# Constant surface concentration during parabolic oxidation

**Student:** Steam turns doped silicon into oxide, and the dopant has to go somewhere. What has to be assumed before the concentration at the silicon surface can be calculated?

**Lecturer:** Six premises, for a planar wafer.

1. The coordinate $x$ is fixed in the silicon lattice. The original surface is at $x=0$, and at time $t$ silicon occupies $x>s(t)$.
2. Growth is parabolic from $t=0$: $s(t)=2q\sqrt{Dt}$ with a constant $q>0$. The interface speed is then $v=ds/dt=q\sqrt{D/t}$.
3. In silicon the dopant flux along $+x$ is $J=-D\,\partial C/\partial x$, with the same constant $D$ as in premise 2. There are no sources, so
$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad x>s(t).$$
4. The doping is initially uniform: $C\to C_b$ as $x\to\infty$, and $\int_s^\infty|C-C_b|\,dx\to0$ as $t\to0$.
5. A consumed silicon thickness $ds$ becomes an oxide thickness $b\,ds$. Dopant built into the oxide stays at rest relative to it, none leaves the oxide, and the interface itself stores none.
6. At the interface $C_s=m\,C_{ox}$. Here $C_s(t)=C(s(t),t)$ is the silicon surface concentration, and $C_{ox}$ is the concentration in the newly formed oxide, per volume of oxide.

## The interface condition

**Student:** The oxide takes up dopant at the rate $b\,v\,C_{ox}$ per area. Why not set this equal to the diffusive flux into the interface, $D\,\partial C/\partial x$, and be done?

**Lecturer:** Because the interface moves, and it takes in dopant by overrunning it, even where there is no diffusive flux. Let conservation decide. Take a fixed plane $x=L$ deep in the silicon and count everything to its left. The silicon part changes at the rate

$$\frac{d}{dt}\int_{s}^{L}C\,dx=-vC_s+\int_s^L D\frac{\partial^2C}{\partial x^2}dx
=-vC_s+D\frac{\partial C}{\partial x}\Big|_{L}-D\frac{\partial C}{\partial x}\Big|_{s}.$$

The first term comes from the moving lower limit. The oxide part grows at the rate $b\,v\,C_{ox}$. The total can change through the plane $L$ alone, at the rate $D\,\partial C/\partial x|_L$. Adding the two parts and cancelling that term gives

$$b\,v\,C_{ox}=v\,C_s+D\frac{\partial C}{\partial x}\Big|_{s}.$$

The term $vC_s$ is the overrun dopant. With $C_{ox}=C_s/m$,

$$D\frac{\partial C}{\partial x}\Big|_{s}=k\,v\,C_s,\qquad k=\frac bm-1. \tag{1}$$

**Student:** So the $-1$ in $k$ is the overrun dopant. And the $b$? Segregation is a ratio of concentrations, so why does a thickness ratio enter?

**Lecturer:** Segregation fixes dopant per volume, while conservation counts dopant per area. One unit of silicon thickness delivers $C_s$, and the $b$ units of oxide made from it hold $bC_s/m$. If $m>b$, the oxide holds less than the silicon delivered. Then $k<0$, the concentration falls from the surface into the silicon, and diffusion carries the surplus inward.

**Student:** Suppose $1<m<b$. The silicon side of the interface is then richer than the oxide side. Doesn't that mean pile-up in the silicon?

**Lecturer:** Look at the sign of $k$. For $1<m<b$ it is positive, so the concentration rises from the surface into the silicon. The oxide is more dilute, but there is enough of it to need more dopant than the overrun layer contains. Diffusion supplies the difference, and the surface is depleted. The dividing line is $m=b$.

**Student:** My solver uses a grid that moves with the interface. Does condition (1) change there?

**Lecturer:** Its content stays, its form becomes simpler. Put $y=x-s(t)$ and regard $C$ as a function of $y$ and $t$. The chain rule gives

$$\frac{\partial C}{\partial t}\Big|_y=D\frac{\partial^2C}{\partial y^2}+v\frac{\partial C}{\partial y}=-\frac{\partial \tilde J}{\partial y},\qquad \tilde J=-D\frac{\partial C}{\partial y}-vC.$$

By (1), the flux at $y=0$ is $\tilde J(0)=-kvC_s-vC_s=-(b/m)\,vC_s$. For a first cell $0<y<h$, a finite-volume scheme therefore has the balance

$$\frac{d}{dt}\int_0^hC\,dy=-\frac bm\,v\,C_s-\tilde J(h).$$

What leaves the first cell through the interface is exactly what the oxide receives.

## Why the surface concentration is constant

**Student:** Here is my main objection. With $m>b$ the interface keeps pushing dopant into the silicon. How can $C_s$ stay constant instead of climbing?

**Lecturer:** Let's look for a profile that depends on $x$ and $t$ through one variable,

$$C(x,t)=f(\xi),\qquad \xi=\frac{x}{2\sqrt{Dt}}.$$

The derivatives are

$$\frac{\partial C}{\partial t}=-\frac{\xi}{2t}f'(\xi),\qquad \frac{\partial C}{\partial x}=\frac{f'(\xi)}{2\sqrt{Dt}},\qquad \frac{\partial^2C}{\partial x^2}=\frac{f''(\xi)}{4Dt}.$$

The diffusion equation becomes $f''=-2\xi f'$. The interface $x=2q\sqrt{Dt}$ sits at the fixed value $\xi=q$, so such a profile has the constant surface concentration $C_s=f(q)$.

**Student:** That makes $C_s$ constant by construction. Does the interface condition allow it?

**Lecturer:** That is the test. Insert the profile into (1):

$$\frac{D}{2\sqrt{Dt}}\,f'(q)=k\,q\sqrt{\frac Dt}\,f(q).$$

The left side equals $\frac{1}{2}\sqrt{D/t}\,f'(q)$. Both sides carry the factor $\sqrt{D/t}$, and it cancels:

$$f'(q)=2qk\,f(q). \tag{2}$$

No time is left in (2). This is where parabolic growth is used: the interface speed and the diffusive gradient both fall as $t^{-1/2}$.

**Student:** Then solve it.

**Lecturer:** From $f''=-2\xi f'$ we get $f'=K e^{-\xi^2}$ with a constant $K$. Integrate from $\xi$ to infinity and use $f(\infty)=C_b$:

$$f(\xi)=C_b-K\int_\xi^\infty e^{-u^2}du=C_b+A\,\mathrm{erfc}(\xi),\qquad A=-\frac{\sqrt\pi}{2}K,$$

where $\mathrm{erfc}(\xi)=\frac{2}{\sqrt\pi}\int_\xi^\infty e^{-u^2}du$. The slope at the interface is $f'(q)=-\frac{2}{\sqrt\pi}\,A\,e^{-q^2}$. Condition (2) then gives

$$A=-\sqrt\pi\,q\,e^{q^2}\,k\,C_s.$$

Evaluate the profile at $\xi=q$:

$$C_s=C_b+A\,\mathrm{erfc}(q)=C_b-k\,G(q)\,C_s,\qquad G(q)=\sqrt\pi\,q\,e^{q^2}\mathrm{erfc}(q).$$

Collecting the terms in $C_s$ gives $C_s(1+kG)=C_b$, so

$$\boxed{C_s=\frac{C_b}{1+\sqrt\pi\,q\,e^{q^2}\,\mathrm{erfc}(q)\left(\dfrac bm-1\right)}} \tag{3}$$

**Student:** You divided by $1+kG$. For $m>b$ the constant $k$ is negative. What stops the denominator from reaching zero?

**Lecturer:** A bound on $G$. Substitute $u=q+z/(2q)$ in the integral for $\mathrm{erfc}(q)$. Then $u^2=q^2+z+z^2/(4q^2)$ and $du=dz/(2q)$, so

$$G(q)=2q\,e^{q^2}\int_q^\infty e^{-u^2}du=\int_0^\infty e^{-z-z^2/(4q^2)}\,dz. \tag{4}$$

The integrand is positive and smaller than $e^{-z}$ for $z>0$, hence $0<G<1$. It also increases with $q$ at each $z>0$, so $G$ increases with $q$. By dominated convergence $G\to0$ as $q\to0$ and $G\to1$ as $q\to\infty$. Now write the denominator of (3) as

$$1+kG=(1-G)+\frac bm\,G.$$

This is a weighted mean of $1$ and $b/m$, both positive. It can't vanish, and $C_s$ lies strictly between $C_b$ and $(m/b)\,C_b$ whenever $m\neq b$.

**Student:** What do the two ends mean?

**Lecturer:** As $q\to0$ the interface is slow compared with diffusion, and $C_s\to C_b$. As $q\to\infty$ the interface outruns diffusion, and $C_s\to(m/b)C_b$. The oxide concentration then tends to $C_s/m=C_b/b$, which is the original dopant diluted by the expansion.

**Student:** And if I had left out the overrun dopant, as I first proposed?

**Lecturer:** Then $k$ would be replaced by $b/m$, and the denominator would be $1+(b/m)G>1$. That gives depletion for every $m$, so it has the wrong sign of the effect whenever $m>b$.

## Is it the solution, or merely a solution?

**Student:** You guessed a form and found that it works. Perhaps another profile with the same initial doping has a surface concentration that drifts.

**Lecturer:** Let $w$ be the difference of two solutions. I take both to be smooth for $t>0$, with $w$ integrable and $w$ and $\partial w/\partial x$ vanishing at infinity, so that the integrations by parts below hold. Then $w$ satisfies the diffusion equation and condition (1), and by premise 4 $\int_s^\infty|w|\,dx\to0$ as $t\to0$. For $\varepsilon>0$ define a smooth stand-in for $|w|$:

$$\phi(w)=\sqrt{w^2+\varepsilon^2}-\varepsilon.$$

It is convex and satisfies $0\le\phi(w)\le|w|$. Differentiate its integral, integrate by parts, and write $w_s$ for the value at the interface:

$$\frac{d}{dt}\int_s^\infty\phi(w)\,dx=-v\,\phi(w_s)-\phi'(w_s)\,D\frac{\partial w}{\partial x}\Big|_s-D\int_s^\infty\phi''(w)\left(\frac{\partial w}{\partial x}\right)^2dx.$$

The last term is not positive. Insert (1) for $w$ and use $-k=1-b/m$:

$$\frac{d}{dt}\int_s^\infty\phi(w)\,dx\le v\left[w_s\phi'(w_s)-\phi(w_s)\right]-\frac bm\,v\,w_s\phi'(w_s).$$

Since $w\phi'(w)=w^2/\sqrt{w^2+\varepsilon^2}\ge0$, the last term can be dropped. The bracket is

$$w_s\phi'(w_s)-\phi(w_s)=\varepsilon-\frac{\varepsilon^2}{\sqrt{w_s^2+\varepsilon^2}}\le\varepsilon.$$

The rate is therefore at most $\varepsilon v$. Integrating from time zero gives $\int_s^\infty\phi(w)\,dx\le\varepsilon\,s(t)$. Let $\varepsilon\to0$. Then $\phi(w)$ increases to $|w|$, and monotone convergence gives $\int_s^\infty|w|\,dx=0$. The two solutions coincide.

**Student:** And does your profile meet the initial condition in that integral sense?

**Lecturer:** Yes, because its excess dose in silicon shrinks as $\sqrt t$. With $\int_q^\infty\mathrm{erfc}(u)\,du=e^{-q^2}/\sqrt\pi-q\,\mathrm{erfc}(q)$,

$$Q(t)=\int_s^\infty(C-C_b)\,dx=2\sqrt{Dt}\,A\left[\frac{e^{-q^2}}{\sqrt\pi}-q\,\mathrm{erfc}(q)\right]. \tag{5}$$

The integrand has the sign of $A$ throughout, so the integral of its absolute value is $|Q|$, which tends to zero with $t$.

Equation (5) also answers your main objection. For $m>b$ the rejected dose does keep growing, as $\sqrt t$. The depth over which it spreads, measured by $2\sqrt{Dt}$, grows at the same rate. The dose divided by this depth is constant, and so is the height of the pile-up.

**Student:** I'd still like an account of all the dopant, one that doesn't repeat the interface condition.

**Lecturer:** The consumed silicon once held $C_b\,s$ per area. The oxide has thickness $bs$. Since $C_s$ is constant and the dopant in oxide is immobile, the oxide has the uniform concentration $C_s/m$. The account to check is

$$\frac bm\,C_s\,s+Q=C_b\,s. \tag{6}$$

Divide the left side by $2\sqrt{Dt}$. The formula for $A$ gives $A e^{-q^2}/\sqrt\pi=-qkC_s$, and the surface value gives $A\,\mathrm{erfc}(q)=C_s-C_b$. Hence

$$\frac bm qC_s-q\left(\frac bm-1\right)C_s-q\,(C_s-C_b)=qC_b,$$

which is the right side of (6) divided by $2\sqrt{Dt}$. The account closes at every time.

## Antimony-doped silicon in steam

**Student:** Now put in numbers. Take antimony with $m$ equal to 10, in steam at 1100 °C, with a uniform doping of 10¹⁷ cm$^{-3}$ and an oxidation time of 3600 s.

**Lecturer:** We need three more parameters, and I assume them for a model of this step: a diffusivity $D$ of 10⁻¹⁴ cm$^2$/s, a parabolic rate constant $B$ of 1.5 × 10⁻¹² cm$^2$/s, and an expansion ratio $b$ of 2.2. The temperature enters through these parameters and $m$. The results belong to the model with these values.

The rate constant is defined by the oxide thickness $X=\sqrt{Bt}$. Since $X=bs=2bq\sqrt{Dt}$,

$$q=\frac{1}{2b}\sqrt{\frac BD}.$$

The steps are:

| Quantity | Value |
|---|---|
| Oxide thickness $X$ | 735 nm |
| Silicon recession $s$ | 334 nm |
| Diffusion length $2\sqrt{Dt}$ | 120 nm |
| $q$ | 2.78 |
| $G(q)$ | 0.945 |
| $k=b/m-1$ | −0.780 |
| Denominator $1+kG$ | 0.263 |
| $C_s/C_b$ | 3.81 |

The silicon surface concentration is 3.81 × 10¹⁷ cm$^{-3}$, and the oxide holds 3.81 × 10¹⁶ cm$^{-3}$ throughout.

**Student:** Is the pile-up below the bound you derived?

**Lecturer:** The bound on $C_s/C_b$ is $m/b$, here 4.55, and the result lies below it. The account (6) can be read as fractions of the dopant originally in the consumed silicon: 0.837 of it is in the oxide, and 0.163 has been pushed into the remaining silicon.

**Student:** Suppose my code forgets the expansion in the interface condition, but moves the interface correctly.

**Lecturer:** Then $b$ is replaced by 1 in $k$, while $q$ keeps its value. The code would converge to 6.69 × 10¹⁷ cm$^{-3}$, which is too high, because it stores dopant in an oxide layer of thickness $s$ instead of $bs$.

**Student:** And if I oxidise for four times as long?

**Lecturer:** With the same $D$, $B$, $b$ and $m$, the oxide thickness, the recession and the diffusion length all double. Their ratios keep their values, so $q$ is unchanged, and by (3) the surface concentration remains 3.81 × 10¹⁷ cm$^{-3}$.

A longer oxidation carries the pile-up deeper into the silicon than a shorter one, but makes it no higher. The curves give $C/C_b$ against the depth $x-s$ below the moving interface after 900 s, 3600 s and 14400 s, with $D$, $B$, $b$, $m$ and $C_b$ held at the values above. All three start at 3.81, and each fourfold increase in time doubles the depth at which a given concentration is found.

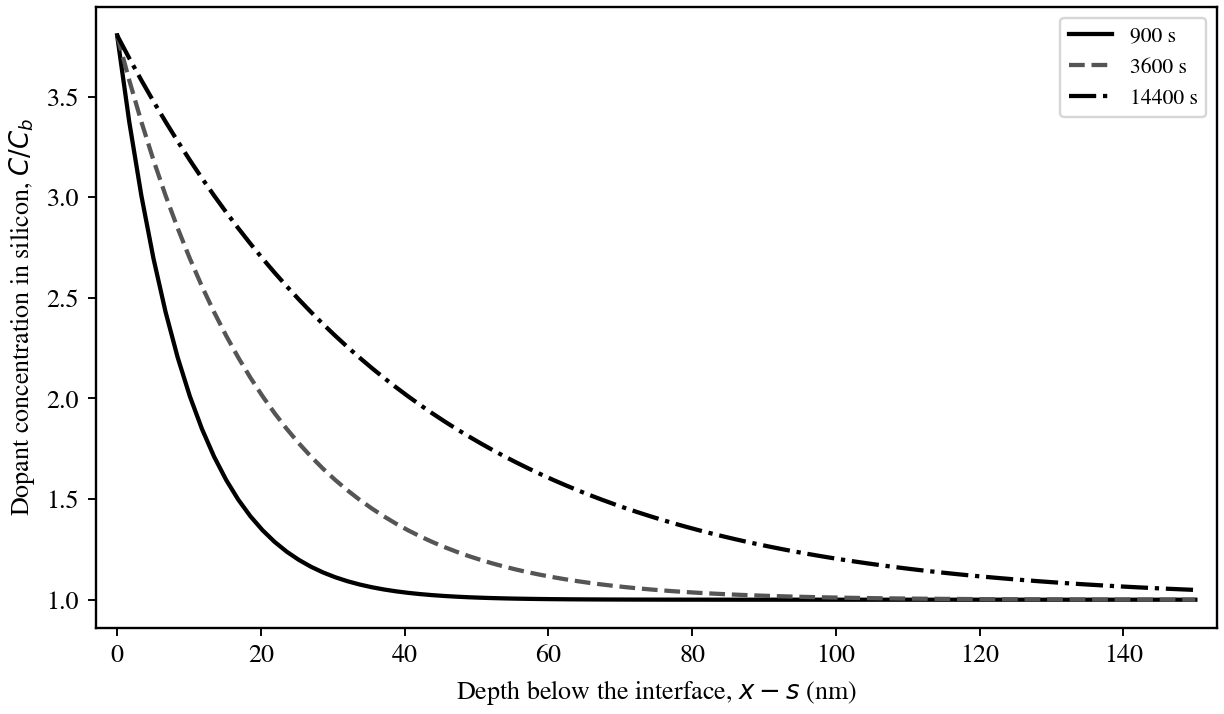

